\section*{Krige additivity of within-die and die-to-die variance}

A quantity such as a film thickness has a value at each point of a wafer. Its spread can be measured on two levels: among the points inside a die, and among the averages of the dies. This page shows that the two variances add up to the total variance, and that the expected value of each follows from one function, the semivariogram. Steps 1 and 2 are algebra on a single wafer. Steps 3 and 4 take the expectation over wafers.

\section{Premises}

Positions $x$, $y$ and separations $h$ are vectors in the wafer plane. The length of $h$ is $\|h\|$, the area of a region $V$ is $|V|$, and $dx$ is an element of area. The symbol $\mathrm{E}$ denotes the expectation over the ensemble of wafers that a process can produce. One wafer is one realisation from that ensemble.

\paragraph{P1 (tiling).} The die $D$ is a bounded region with $|D|>0$. The $N$ dies $D_i=D+d_i$, with $i=1,\dots,N$ and $d_1=0$, are copies of $D$ shifted by the vectors $d_i$. Any two of them overlap in zero area. The region $W$ is their union. On a round wafer, $W$ is therefore the region with a stepped outline that the counted dies cover, and the partial dies at the rim are outside it. For any integrable function $g$ it follows that
\begin{equation}
|W|=N|D|,\qquad \int_W g(x)\,dx=\sum_{i=1}^{N}\int_{D_i}g(x)\,dx .
\label{eq:tiling}
\end{equation}

\paragraph{P2 (finite second moments).} The point value $Z(x)$ is a real random field on $W$, jointly measurable in the position and the realisation. Its second moment $\mathrm{E}[Z(x)^2]$ is finite at each point and has a finite integral over $W$. By Tonelli's theorem, which allows integrals of a non-negative function to be taken in either order, $\int_W Z^2\,dx$ then has a finite expectation and is finite with probability one. By the Cauchy--Schwarz inequality the same holds for $\int_W |Z|\,dx$, so the spatial averages below exist.

\paragraph{P3 (intrinsic stationarity).} For all $x$ and $y$ in $W$, the increment $Z(x)-Z(y)$ has zero mean, and its mean square depends on the two positions through their separation:
\begin{equation}
\mathrm{E}[Z(x)-Z(y)]=0,\qquad
\tfrac12\,\mathrm{E}\big[(Z(x)-Z(y))^2\big]=\gamma(x-y).
\label{eq:gamma}
\end{equation}
This defines the semivariogram $\gamma$, with the factor $\tfrac12$ included by convention. The definition gives $\gamma(0)=0$, $\gamma(h)\ge0$ and $\gamma(-h)=\gamma(h)$. The unit of $\gamma$ is the square of the unit of $Z$.

\section{Definitions}

For a region $V\subseteq W$ of positive area, the spatial mean and the spatial variance on one wafer are
\begin{equation}
Z_V=\frac{1}{|V|}\int_V Z(x)\,dx,\qquad
s^2(0|V)=\frac{1}{|V|}\int_V\big(Z(x)-Z_V\big)^2dx .
\label{eq:spatial}
\end{equation}
The symbol $0$ stands for a point, so that $(0|V)$ reads ``points within $V$''. We write $Z_i$ for the average $Z_{D_i}$ of die $i$. The within-die variance, pooled over the dies, and the die-to-die variance are
\begin{equation}
s_{\mathrm w}^2=\frac1N\sum_{i=1}^N s^2(0|D_i),\qquad
s_{\mathrm b}^2=\frac1N\sum_{i=1}^N (Z_i-Z_W)^2 .
\label{eq:parts}
\end{equation}
By convention the divisor in $s_{\mathrm b}^2$ is $N$, because the $N$ dies are the whole population on the wafer.

These spatial variances are random variables, since they are computed from one realisation. Their expectations are called dispersion variances:
\begin{equation}
\sigma^2(0|V)=\mathrm{E}\big[s^2(0|V)\big],\qquad
\sigma^2(D|W)=\mathrm{E}\big[s_{\mathrm b}^2\big].
\label{eq:dispersion}
\end{equation}
Finally, the mean semivariogram over $U$ by $V$ is
\begin{equation}
\bar\gamma(U,V)=\frac{1}{|U|\,|V|}\int_U\!\int_V\gamma(x-y)\,dy\,dx .
\label{eq:gbar}
\end{equation}
It is the average of $\gamma$ over pairs of points drawn independently and uniformly, one from each region. The inequality $(p-q)^2\le2p^2+2q^2$ gives $\gamma(x-y)\le\mathrm{E}[Z(x)^2]+\mathrm{E}[Z(y)^2]$, so $\bar\gamma$ is finite by P2.

\section{Derivation}

\subsection*{Step 1. The split on one wafer}

Setting $g=Z$ in \eqref{eq:tiling} shows that the wafer mean is the mean of the die averages:
\begin{equation}
Z_W=\frac{1}{N|D|}\sum_{i=1}^N|D|\,Z_i=\frac1N\sum_{i=1}^N Z_i .
\label{eq:mean}
\end{equation}
For a point $x$ in die $i$, write its deviation from the wafer mean as
\begin{equation}
Z(x)-Z_W=\big(Z(x)-Z_i\big)+\big(Z_i-Z_W\big).
\end{equation}
The second bracket is constant over the die. Squaring and averaging over $D_i$ therefore gives
\begin{equation}
\begin{split}
\frac{1}{|D|}\int_{D_i}\big(Z(x)-Z_W\big)^2dx
={}&s^2(0|D_i)+(Z_i-Z_W)^2\\
&+\frac{2(Z_i-Z_W)}{|D|}\int_{D_i}\big(Z(x)-Z_i\big)\,dx .
\end{split}
\label{eq:onedie}
\end{equation}
The last integral equals $|D|Z_i-|D|Z_i=0$ by the definition of $Z_i$. Now average \eqref{eq:onedie} over the $N$ dies. By \eqref{eq:tiling} the left side becomes $s^2(0|W)$, and by \eqref{eq:parts} the two remaining terms become $s_{\mathrm w}^2$ and $s_{\mathrm b}^2$:
\begin{equation}
s^2(0|W)=s_{\mathrm w}^2+s_{\mathrm b}^2 .
\label{eq:split}
\end{equation}
This step did not use P3. The identity holds for each square-integrable wafer map, whatever the correlation between its dies, because the cross term vanishes die by die.

\subsection*{Step 2. A variance is half a mean squared difference}

The semivariogram describes pairs of points, so we next express a spatial variance through pairs. For $x$ and $y$ in $V$, subtract and add the mean $Z_V$:
\begin{equation}
\begin{split}
\big(Z(x)-Z(y)\big)^2={}&\big(Z(x)-Z_V\big)^2+\big(Z(y)-Z_V\big)^2\\
&-2\big(Z(x)-Z_V\big)\big(Z(y)-Z_V\big).
\end{split}
\end{equation}
Average this over $x$ and over $y$. Each of the first two terms gives $s^2(0|V)$. The double integral of the third term factorises into two integrals of $Z-Z_V$ over $V$, and each is zero. Dividing by 2 leaves
\begin{equation}
s^2(0|V)=\frac{1}{2|V|^2}\int_V\!\int_V\big(Z(x)-Z(y)\big)^2dy\,dx .
\label{eq:pairs}
\end{equation}
The same algebra applies to the $N$ die averages, with sums in place of integrals, since their mean is $Z_W$ by \eqref{eq:mean}:
\begin{equation}
s_{\mathrm b}^2=\frac{1}{2N^2}\sum_{i=1}^N\sum_{j=1}^N(Z_i-Z_j)^2 .
\label{eq:diepairs}
\end{equation}

\subsection*{Step 3. The expectation over wafers}

The integrand of \eqref{eq:pairs} is non-negative, so Tonelli's theorem allows the expectation to be taken inside the integrals. By \eqref{eq:gamma} the expected integrand is $2\gamma(x-y)$, and its factor 2 cancels the one in the denominator:
\begin{equation}
\sigma^2(0|V)=\frac{1}{|V|^2}\int_V\!\int_V\gamma(x-y)\,dy\,dx=\bar\gamma(V,V).
\label{eq:point}
\end{equation}
The choice $V=W$ gives the total dispersion variance, and the choice $V=D_i$ gives the dispersion variance inside die $i$.

\subsection*{Step 4. All dies have the same dispersion variance}

In $\bar\gamma(D_i,D_i)$ substitute $x=x'+d_i$ and $y=y'+d_i$. By P1 the new variables range over $D$. A shift preserves the area elements, and it preserves the separation, $x-y=x'-y'$. Hence $\bar\gamma(D_i,D_i)=\bar\gamma(D,D)$ for each $i$. The expectation of the pooled variance in \eqref{eq:parts} is then an average of $N$ equal terms:
\begin{equation}
\mathrm{E}\big[s_{\mathrm w}^2\big]=\frac1N\sum_{i=1}^N\bar\gamma(D_i,D_i)=\bar\gamma(D,D)=\sigma^2(0|D).
\label{eq:within}
\end{equation}

\subsection*{Result}

Take the expectation of \eqref{eq:split} and insert \eqref{eq:point} and \eqref{eq:within}. All terms are finite, so the equation can be solved for the die-to-die part. This gives Krige's additivity relation,
\begin{equation}
\sigma^2(0|W)=\sigma^2(0|D)+\sigma^2(D|W),
\label{eq:krige}
\end{equation}
with the three terms
\begin{align}
\sigma^2(0|W)&=\bar\gamma(W,W) &&\text{(total)},\label{eq:tot}\\
\sigma^2(0|D)&=\bar\gamma(D,D) &&\text{(within-die)},\label{eq:win}\\
\sigma^2(D|W)&=\bar\gamma(W,W)-\bar\gamma(D,D) &&\text{(die-to-die)}.\label{eq:btw}
\end{align}
The relation is valid under P1, P2 and P3. These premises leave the shape of the die, the probability distribution of $Z$ and the dependence of $\gamma$ on direction free. Because $s_{\mathrm b}^2$ is a mean of squares, \eqref{eq:btw} also implies $\bar\gamma(W,W)\ge\bar\gamma(D,D)$ for any such tiling.

\section{Consequences}

\subsection*{The semivariogram of die averages}

The subtraction in \eqref{eq:btw} already appears for a single pair of dies. For any four numbers, expanding the squares confirms that
\begin{equation}
2(p-q)(p'-q')=(p-q')^2+(p'-q)^2-(p-p')^2-(q-q')^2 .
\end{equation}
Put $p=Z(x)$, $p'=Z(x')$, $q=Z(y)$ and $q'=Z(y')$, take the expectation and use \eqref{eq:gamma}:
\begin{equation}
\begin{split}
&\mathrm{E}\big[(Z(x)-Z(y))(Z(x')-Z(y'))\big]\\
&\qquad=\gamma(x-y')+\gamma(x'-y)-\gamma(x-x')-\gamma(y-y').
\end{split}
\end{equation}
Average $x$ and $x'$ over $D_i$, and $y$ and $y'$ over $D_j$. The product is integrable by P2 and the Cauchy--Schwarz inequality, so Fubini's theorem turns the left side into $\mathrm{E}[(Z_i-Z_j)^2]$. On the right, the first two terms each give $\bar\gamma(D_i,D_j)$, and by Step 4 the last two each give $-\bar\gamma(D,D)$. Thus
\begin{equation}
\tfrac12\,\mathrm{E}\big[(Z_i-Z_j)^2\big]=\bar\gamma(D_i,D_j)-\bar\gamma(D,D).
\label{eq:regular}
\end{equation}
Applying \eqref{eq:tiling} to both integrals in \eqref{eq:gbar} shows that the mean of $\bar\gamma(D_i,D_j)$ over all $N^2$ ordered pairs is $\bar\gamma(W,W)$. Inserting \eqref{eq:regular} into the expectation of \eqref{eq:diepairs} therefore yields \eqref{eq:btw} a second time, without the use of \eqref{eq:split}.

\subsection*{Fields with a stationary covariance}

Suppose in addition that $Z$ has a constant mean and a covariance $C(x-y)$ that depends on the separation. Expanding the square in \eqref{eq:gamma} gives $\gamma(h)=C(0)-C(h)$. The variance of $Z_V$ over the ensemble is the average of $C(x-y)$ over $V$ by $V$, because covariance is bilinear. Hence $\bar\gamma(V,V)=C(0)-\operatorname{Var}Z_V$, and \eqref{eq:btw} and \eqref{eq:krige} become
\begin{align}
\sigma^2(D|W)&=\operatorname{Var}Z_D-\operatorname{Var}Z_W,\label{eq:cov}\\
C(0)&=\sigma^2(0|D)+\sigma^2(D|W)+\operatorname{Var}Z_W .\label{eq:three}
\end{align}
The die-to-die variance is thus smaller than the ensemble variance of one die average by $\operatorname{Var}Z_W$. That term is the wafer-to-wafer variance of the wafer mean, which drops out when each wafer is referred to its own mean.

\subsection*{A fixed profile across the wafer}

Let the field be $Z=m+Y$, where $m(x)$ is a square-integrable profile that is the same on each wafer, and $Y$ satisfies P2 and P3 with semivariogram $\gamma$. The increments of $Y$ have zero mean, so the cross term drops out of the squared increment of $Z$:
\begin{equation}
\mathrm{E}\big[(Z(x)-Z(y))^2\big]=\big(m(x)-m(y)\big)^2+2\gamma(x-y).
\end{equation}
Let $s_{\mathrm w}^2[m]$ and $s_{\mathrm b}^2[m]$ denote the variances \eqref{eq:parts} computed for the profile. Repeating Steps 3 and 4, with \eqref{eq:pairs} and \eqref{eq:split} applied to $m$ as well, gives
\begin{equation}
\begin{split}
\mathrm{E}\big[s_{\mathrm w}^2\big]&=\bar\gamma(D,D)+s_{\mathrm w}^2[m],\\
\mathrm{E}\big[s_{\mathrm b}^2\big]&=\bar\gamma(W,W)-\bar\gamma(D,D)+s_{\mathrm b}^2[m].
\end{split}
\end{equation}
The two parts still add up to the expected total, and each gains the corresponding variance of the profile.

\section{Reducing the pair integrals}

For a function $g$ of the separation, substitute $h=x-y$ at fixed $x$. The points $x$ that contribute to a given $h$ lie both in $V$ and in the shifted region $V+h$. With $K_V(h)$ the area of that overlap,
\begin{equation}
\int_V\!\int_V g(x-y)\,dy\,dx=\int K_V(h)\,g(h)\,dh .
\label{eq:lag}
\end{equation}

For a square of side $a$, the overlap is a rectangle of area $(a-|h_1|)(a-|h_2|)$ when both components of $h$ are at most $a$ in magnitude, and it is zero otherwise. Let $\gamma$ be isotropic, and write it as a function of $\|h\|$. The four quadrants then contribute equally, and with $h=(at,av)$,
\begin{equation}
\bar\gamma(D,D)=4\int_0^1\!\!\int_0^1(1-t)(1-v)\,\gamma\big(a\sqrt{t^2+v^2}\big)\,dt\,dv .
\label{eq:square}
\end{equation}

For a disc $B$ of radius $r$, the overlap consists of two equal circular segments, each cut off at the distance $\|h\|/2$ from a centre. With $t=\|h\|/(2r)\le1$,
\begin{equation}
K_B(h)=4\int_{rt}^{r}\sqrt{r^2-\xi^2}\,d\xi=2r^2\big(\arccos t-t\sqrt{1-t^2}\big).
\label{eq:lens}
\end{equation}

\section{Illustration: sensor dies on a round wafer}

\subsection*{Geometry}

Square sensor dies of side $a=1$ mm cover a wafer of diameter 200 mm without gaps, with a corner of the grid at the wafer centre. A die is counted if it lies within the radius $R=97$ mm, which leaves an edge exclusion of 3 mm. In one quadrant, the die whose outer corner is at $(ia,ja)$, with positive integers $i$ and $j$, is counted if $i^2+j^2\le M^2$, where $M=R/a$ is here an integer. Counting row by row in four quadrants gives
\begin{equation}
N=4\sum_{j=1}^{M}\Big\lfloor\sqrt{M^2-j^2}\Big\rfloor=29136.
\end{equation}
These dies make up $W$, whose area is $|W|=Na^2$.

\subsection*{Model field}

Let $Z$ be the thickness of a model film with constant mean and covariance
\begin{equation}
C(h)=c_1\rho_1(h)+c_2\rho_2(h),\qquad \rho_k(h)=\exp\big(-\|h\|^2/\ell_k^2\big),
\label{eq:model}
\end{equation}
so that $\gamma=c_1(1-\rho_1)+c_2(1-\rho_2)$. The assumed parameters are $c_1=0.5$ nm$^2$ and $\ell_1=0.2$ mm for a short-range component, and $c_2=1$ nm$^2$ and $\ell_2=20$ mm for a long-range component. The variances below belong to this model.

A field with this covariance exists. Take $\sqrt{2c_k}\cos(\kappa\cdot x+\phi)$, with a uniform random phase $\phi$ and an independent wave vector $\kappa$ whose components are independent normal variables of mean zero and variance $2/\ell_k^2$. Averaging over the phase gives zero mean and the covariance $c_k\cos(\kappa\cdot h)$. Averaging over $\kappa$, with the characteristic function of the normal distribution, gives $c_k\rho_k(h)$. A constant plus two independent fields of this kind has the covariance \eqref{eq:model} and satisfies P2 and P3. Since $\bar\gamma$ is linear in $\gamma$, the two components can be evaluated separately and added.

\subsection*{Within-die part}

Each $\rho_k$ is a product of one factor in $t$ and one in $v$, so its integral in \eqref{eq:square} is the square of
\begin{equation}
f(u)=2\int_0^1(1-t)\,e^{-u^2t^2}dt=\frac{\sqrt\pi\,\operatorname{erf}u}{u}-\frac{1-e^{-u^2}}{u^2}
\end{equation}
at $u=a/\ell_k$. The first term follows from the definition of the error function, and the second from the substitution of $u^2t^2$ as the variable. Therefore
\begin{equation}
\sigma^2(0|D)=\sum_{k=1}^2c_k\big[1-f(a/\ell_k)^2\big]=0.4514\ \mathrm{nm}^2 .
\label{eq:numwin}
\end{equation}

\subsection*{Total and die-to-die parts}

Let $J_k(V)$ be the integral of $\rho_k(x-y)$ over $V$ by $V$. Then \eqref{eq:tot} reads
\begin{equation}
\sigma^2(0|W)=\sum_{k=1}^2c_k\left[1-\frac{J_k(W)}{N^2a^4}\right].
\label{eq:numtot}
\end{equation}
We bound $J_k(W)$ by enclosing the stepped outline between two circles. Write $B_r$ for the disc of radius $r$ about the wafer centre. By construction $W$ lies inside $B_R$. Each point within the radius $R'=R-\sqrt2\,a=95.59$ mm belongs to a grid square that extends at most one diagonal, $\sqrt2\,a$, from that point. That square lies inside $B_R$ and is counted, so $W$ contains $B_{R'}$. Because $\rho_k$ is positive, its integral grows with the region:
\begin{equation}
J_k(B_{R'})\le J_k(W)\le J_k(B_R).
\label{eq:bounds}
\end{equation}
For a disc, insert \eqref{eq:lens} into \eqref{eq:lag}. The ring of separations at $\|h\|=2rt$ has the area $8\pi r^2t\,dt$, which gives
\begin{equation}
J_k(B_r)=16\pi r^4\int_0^1t\,\big(\arccos t-t\sqrt{1-t^2}\big)\,e^{-4r^2t^2/\ell_k^2}\,dt .
\end{equation}
Evaluating this integral numerically at $r=R$ gives a lower bound on \eqref{eq:numtot}, and at $r=R'$ an upper bound. By \eqref{eq:btw}, subtracting \eqref{eq:numwin} gives the bounds on the die-to-die part. The table lists the results in nm$^2$, each rounded separately.

\begin{center}
\begin{tabular}{lccc}
\hline
Component & Within-die & Die-to-die & Total\\
\hline
Short-range & 0.4505 & 0.0495 to 0.0495 & 0.5000 to 0.5000\\
Long-range & 0.0008 & 0.9605 to 0.9617 & 0.9613 to 0.9625\\
Sum & 0.4514 & 1.0099 to 1.0111 & 1.4613 to 1.4625\\
\hline
\end{tabular}
\end{center}

The short-range component falls mostly within the die, but the fraction $f(a/\ell_1)^2$ of $c_1$, or 9.9 percent, survives as variance of a die average. The long-range component falls mostly between dies. Indeed, \eqref{eq:square} gives $a^2/3$ for the mean of $\|h\|^2$ over a die, and $1-\rho_2\le\|h\|^2/\ell_2^2$, so its within-die part is at most $a^2/(3\ell_2^2)$ times $c_2$, which is 0.083 percent of $c_2$.

The total falls short of the point variance $c_1+c_2=1.5$ nm$^2$. By \eqref{eq:three} the remainder, between 0.0375 and 0.0387 nm$^2$, is the variance of the wafer mean. Of the total dispersion variance on the wafer, between 30.86 and 30.89 percent lies within the dies, and the rest lies between their averages.

The share of its point variance $c_k$ that one component gives to each term of \eqref{eq:three} is plotted against its correlation length $\ell_k$, for $a=1$ mm and $R=97$ mm. The curves use $J_k(B_R)$ in place of $J_k(W)$, so the wafer-mean share is an upper bound and the die-to-die share a lower bound. The variance passes from within the dies to between them where $\ell_k$ is comparable to the die side, and on to the wafer mean where $\ell_k$ is comparable to $R$; the model's $\ell_1=0.2$ mm and $\ell_2=20$ mm lie on opposite sides of the first crossover.

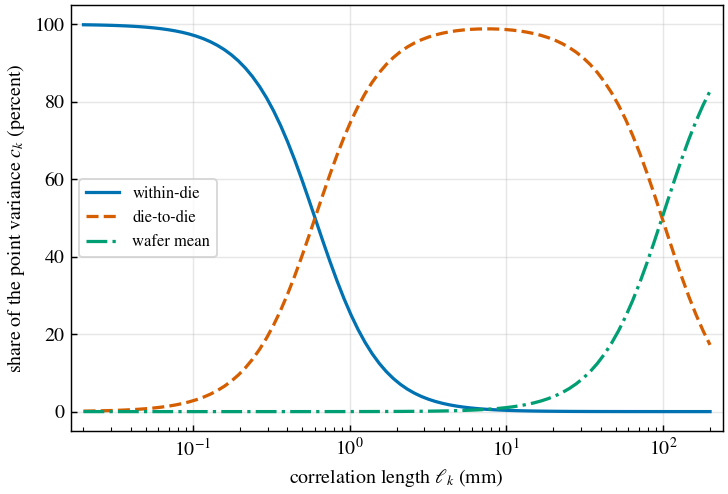

